## Thomson displacement of the hot spot in a Joule-heated bar

A uniform bar that is heated by its own current and held at equal temperatures at its two ends is hottest at its centre if the Thomson effect is absent. A non-zero Thomson coefficient moves the maximum along the bar, and the direction of the motion depends on the polarity of the current. This section derives the position of the maximum, its bounds and the peak temperature.

### Premises and conventions

The bar occupies $-L/2\le x\le L/2$, and $x=0$ is its centre. The premises are as follows.

1. The state is steady, and all quantities depend on $x$ alone. The cross-section is uniform and no heat crosses the side walls.
2. The current density $J$ is the component of the conventional current density along $+x$. It is positive if current enters at $x=-L/2$ and leaves at $x=+L/2$. Charge conservation makes $J$ independent of $x$.
3. Transport is linear and local, without a magnetic field. The material is isotropic and homogeneous, so that its Seebeck coefficient $S$ depends on position through the temperature alone.
4. The thermal conductivity $k>0$, the resistivity $\rho>0$ and the Thomson coefficient $\mu$ are constants over the temperature range that occurs in the bar.
5. Both ends are held at the same temperature: $T(\pm L/2)=T_0$.

Primes on $T$ denote derivatives with respect to $x$. The current is non-zero throughout.

### The energy balance

Let $\varphi$ be the electrochemical potential of the carriers divided by their charge. The linear transport relations are

$$-\frac{d\varphi}{dx}=\rho J+S\,T',\qquad q=\Pi J-k\,T',$$

where $q$ is the heat flux along $+x$ and $\Pi$ is the Peltier coefficient. The Kelvin relation gives $\Pi=ST$. The total energy flux is $q+\varphi J$. In the steady state it does not vary along the bar, so that

$$\frac{dq}{dx}+J\frac{d\varphi}{dx}=0 .$$

Since $S$ depends on $x$ through $T$, the first term is

$$\frac{dq}{dx}=J\left(S\,T'+T\frac{dS}{dT}T'\right)-k\,T'' ,$$

and the second is

$$J\frac{d\varphi}{dx}=-\rho J^2-J S\,T' .$$

In the sum the two terms $JST'$ cancel. With the Thomson coefficient defined by $\mu=T\,dS/dT$, what remains is

$$k\,T''-\mu J\,T'+\rho J^2=0 .$$

This is a heat equation with the source density $\rho J^2-\mu J T'$. The first part is Joule heat. The second part is Thomson heat: for $\mu J>0$ it is absorbed where $T$ rises along $+x$ and released where $T$ falls along $+x$.

The Thomson heat integrated over the bar is

$$-\mu J\int_{-L/2}^{L/2}T'\,dx=-\mu J\,[T(L/2)-T(-L/2)]=0 .$$

With equal end temperatures the Thomson effect therefore redistributes heat along the bar without changing the total heat produced.

### Scaled form

Define

$$\xi=\frac{2x}{L},\qquad a=\frac{\mu J}{k},\qquad s=\frac{aL}{2}=\frac{\mu J L}{2k},\qquad \theta_*=\frac{\rho J^2L^2}{8k},$$

and write $T=T_0+\theta_*\,g(\xi)$. The number $s$ carries the sign of $\mu J$. Since $d/dx=(2/L)\,d/d\xi$, division of the energy balance by $k$ gives

$$\frac{4\theta_*}{L^2}\frac{d^2g}{d\xi^2}-a\,\frac{2\theta_*}{L}\frac{dg}{d\xi}+\frac{\rho J^2}{k}=0 .$$

Multiply by $L^2/(4\theta_*)$. The coefficient of the first derivative becomes $aL/2=s$, and the last term becomes $\rho J^2L^2/(4k\theta_*)=2$. Hence

$$\frac{d^2g}{d\xi^2}-s\,\frac{dg}{d\xi}+2=0,\qquad g(-1)=g(1)=0 .$$

For $s=0$ the solution is $g=1-\xi^2$. Its maximum is at the centre and has the value 1, so $\theta_*$ is the peak temperature rise without the Thomson effect.

### Slope and temperature profile

Take $s\ne0$ and let $w=dg/d\xi$. Then $dw/d\xi-sw=-2$. Multiplication by $e^{-s\xi}$ turns the left side into a total derivative:

$$\frac{d}{d\xi}\left(w\,e^{-s\xi}\right)=-2e^{-s\xi}.$$

Integration gives

$$w=\frac{2}{s}+C e^{s\xi},$$

with a constant $C$. The two ends have equal temperatures, so the integral of $w$ over the bar vanishes. With

$$\int_{-1}^{1}e^{s\xi}\,d\xi=\frac{2\sinh s}{s}$$

this condition reads

$$\frac{4}{s}+C\,\frac{2\sinh s}{s}=0,\qquad\text{so}\qquad C=-\frac{2}{\sinh s}.$$

The slope is therefore

$$\frac{dg}{d\xi}=\frac{2}{s}-\frac{2e^{s\xi}}{\sinh s}.$$

A second integration, from $-1$ to $\xi$ with $g(-1)=0$, gives

$$g(\xi)=\frac{2}{s}\left[\xi+1+\frac{e^{-s}}{\sinh s}-\frac{e^{s\xi}}{\sinh s}\right].$$

Because $\sinh s+e^{-s}=\cosh s$, this becomes

$$g(\xi)=\frac{2}{s}\left[\xi+\coth s-\frac{e^{s\xi}}{\sinh s}\right].$$

In the original variables, $2\theta_*/s=\rho JL/(2\mu)$, and the profile is

$$T(x)=T_0+\frac{\rho J}{\mu}\left[x+\frac{L}{2}\coth\frac{aL}{2}-\frac{L}{2}\,\frac{e^{ax}}{\sinh(aL/2)}\right].$$

### Position of the maximum

The second derivative is

$$\frac{d^2g}{d\xi^2}=-\frac{2s}{\sinh s}\,e^{s\xi}.$$

The ratio $s/\sinh s$ is positive for either sign of $s$, so the profile is strictly concave. Rolle's theorem, applied to $g(-1)=g(1)=0$, supplies a point inside the bar where the slope vanishes. By strict concavity there is one such point, and it is the maximum. Setting the slope to zero gives

$$e^{s\xi_m}=\frac{\sinh s}{s},\qquad \xi_m=\frac{1}{s}\ln\frac{\sinh s}{s}.$$

With $x_m=L\xi_m/2$ and $L/(2s)=1/a$, the displacement of the hot spot from the centre is

$$\boxed{\;x_m=\frac{1}{a}\ln\left[\frac{\sinh(aL/2)}{aL/2}\right],\qquad a=\frac{\mu J}{k}\;}$$

The ratio $\sinh(s)/s$ exceeds 1 for $s\neq0$, so the logarithm is positive and $x_m$ has the sign of $\mu J$. For $\mu>0$ the hot spot moves in the direction of the conventional current, and for $\mu<0$ it moves against it. This agrees with the source density: for $\mu J>0$ Thomson heat is absorbed to the left of the maximum, where $T'>0$, and released to the right of it.

The resistivity has dropped out of $x_m$. It sets the height of the profile through $\theta_*$, whereas the position depends on $\mu J/k$ and $L$.

### Reversal of the current

Reversal of $J$ leaves $\theta_*$ unchanged and replaces $s$ by $-s$. Since $\coth$ and $\sinh$ are odd,

$$g(\xi;-s)=-\frac{2}{s}\left[\xi-\coth s+\frac{e^{-s\xi}}{\sinh s}\right]=\frac{2}{s}\left[-\xi+\coth s-\frac{e^{s(-\xi)}}{\sinh s}\right]=g(-\xi;s).$$

The whole temperature profile is reflected about the centre. The peak temperature is the same for both polarities, and $x_m$ changes sign. The two hot spots are separated by $2|x_m|$.

### Small displacement, with bounds

Define $K(s)=\ln[\sinh(s)/s]$, so that $\xi_m=K/s$. Euler's product for the hyperbolic sine,

$$\frac{\sinh s}{s}=\prod_{n=1}^{\infty}\left(1+\frac{s^2}{n^2\pi^2}\right),$$

gives

$$K(s)=\sum_{n=1}^{\infty}\ln(1+y_n),\qquad y_n=\frac{s^2}{n^2\pi^2}.$$

For $y>0$ the logarithm obeys $y-y^2/2<\ln(1+y)<y$. The required sums are

$$\sum_{n=1}^{\infty}\frac{1}{n^2\pi^2}=\frac16,\qquad \sum_{n=1}^{\infty}\frac{1}{n^4\pi^4}=\frac1{90}.$$

Hence, for $s\neq0$,

$$\frac{s^2}{6}-\frac{s^4}{180}<K(s)<\frac{s^2}{6}.$$

Division by $s^2/6$ gives bounds on the ratio of the displacement to its linear form:

$$1-\frac{s^2}{30}<\frac{x_m}{x_{\rm lin}}<1,\qquad x_{\rm lin}=\frac{L}{2}\,\frac{s}{6}=\frac{aL^2}{24}=\frac{\mu J L^2}{24k}.$$

As $s\to0$ the ratio tends to 1. The linear form overestimates the magnitude of the displacement, by a fraction of $|x_{\rm lin}|$ smaller than $s^2/30$.

The coefficient $1/24$ also follows from perturbation theory. Write $g=g_0+s g_1+\dots$ with $g_0=1-\xi^2$. The terms of first order in $s$ give

$$\frac{d^2g_1}{d\xi^2}=\frac{dg_0}{d\xi}=-2\xi,\qquad g_1(\pm1)=0,$$

whose solution is $g_1=\xi(1-\xi^2)/3$. The condition of zero slope is then

$$-2\xi+\frac{s}{3}(1-3\xi^2)=0 .$$

Its root near the centre is $\xi=s/6$ to first order in $s$, which is $x=aL^2/24$.

### Growth and limit of the displacement

The derivatives of $K$ are

$$K'(s)=\coth s-\frac1s,\qquad K''(s)=\frac{1}{s^2}-\frac{1}{\sinh^2 s}>0\quad(s\ne0),$$

where the inequality follows from $\sinh^2s>s^2$. The scaled displacement changes with $s$ as

$$\frac{d\xi_m}{ds}=\frac{sK'-K}{s^2}.$$

The numerator vanishes at $s=0$ and has the derivative $sK''$, which has the sign of $s$. The numerator is therefore positive on both sides of $s=0$, and $\xi_m$ increases with $s$.

For $s>0$ the identity $\sinh s=\tfrac12e^s(1-e^{-2s})$ gives

$$\xi_m=1-\frac{\ln(2s)}{s}+\frac{\ln(1-e^{-2s})}{s}.$$

Thus $\xi_m\to1$ as $s\to\infty$, and the hot spot approaches the end of the bar. By the reflection property it approaches the other end as $s\to-\infty$.

The parameter $s$, varied here over positive values, is the only one on which the scaled displacement $\xi_m=2x_m/L$ depends. The plot compares the full expression with the linear form $s/6$. The two agree at small $s$, but at large $s$ the linear form places the hot spot beyond the end of the bar, whereas the full expression bends over and stays inside.

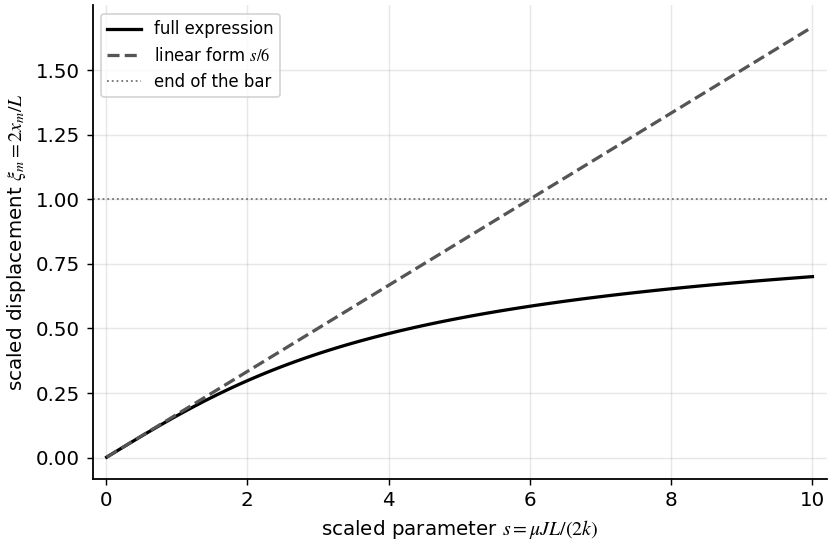

### Peak temperature

At the maximum $e^{s\xi_m}/\sinh s=1/s$. Insertion into $g$ gives the peak temperature

$$T_m=T_0+\theta_*\,G(s),\qquad G(s)=\frac{2}{s^2}\left[\ln\frac{\sinh s}{s}+s\coth s-1\right].$$

The bracket equals $K+sK'$. The series for $K$ may be differentiated term by term, because the differentiated series converges uniformly on every bounded interval. This gives $sK'=\sum_n 2y_n/(1+y_n)$. For $y>0$,

$$2y-2y^2<\frac{2y}{1+y}<2y .$$

Adding the bounds on the logarithm places each term of $K+sK'$ between $3y_n-\tfrac52y_n^2$ and $3y_n$. Summation gives

$$1-\frac{s^2}{18}<G(s)<1\qquad(s\ne0).$$

The Thomson effect lowers the peak, and the fractional change of the peak rise is at most of second order in $s$. The displacement is of first order.

### Heat conducted to the two ends

The conductive heat fluxes that leave the bar at the right and left ends are $q_R=-kT'(L/2)$ and $q_L=kT'(-L/2)$. With $T'=(2\theta_*/L)\,dg/d\xi$ and $e^{\pm s}/\sinh s=\coth s\pm1$, they are

$$q_R=\frac{\rho J^2L}{2}\,[1+K'(s)],\qquad q_L=\frac{\rho J^2L}{2}\,[1-K'(s)].$$

Their sum is $\rho J^2L$, the Joule heat per unit cross-section, as the vanishing total Thomson heat requires. Since $K'(0)=0$ and $K''>0$, $K'$ has the sign of $s$. The end towards which the hot spot moves receives the larger conductive flux.

### Numerical illustration: a silicon-type microwire near melting

Consider a model of a heavily doped silicon microwire close to melting. The wire has length $L=$ 10 µm, both ends are held at 1200 K, and the current density is $J=$ 9 mA/µm² along $+x$. The material parameters are assumed: thermal conductivity 25 W/(m K), resistivity 10⁻⁵ Ω m, Thomson coefficient −0.1 mV/K and melting temperature 1700 K. The first three are taken as constant between the end temperature and the peak temperature.

The scaled parameter and the peak rise without the Thomson effect are

- $s=\mu JL/(2k)=$ −0.180,
- $\theta_*=\rho J^2L^2/(8k)=$ 405 K.

The full expression for $T_m$ gives a peak of 1604.3 K. This lies below the assumed melting temperature by less than a tenth of that temperature, so the model wire is solid and near melting.

The position of the hot spot follows from the boxed result:

- full expression: $x_m=$ −149.8 nm,
- linear form: $\mu JL^2/(24k)=$ −150.0 nm.

The linear form is larger in magnitude by 0.11 percent of its own value, within the derived bound $s^2/30$. The negative sign means that the hot spot lies on the side where the conventional current enters. The left end accordingly receives 53.0 percent of the heat conducted out of the wire.

If the current is reversed at the same magnitude, the hot spot moves to $x_m=$ 149.8 nm and the peak temperature is unchanged. In this model wire, the hot spots for the two polarities are 300 nm apart.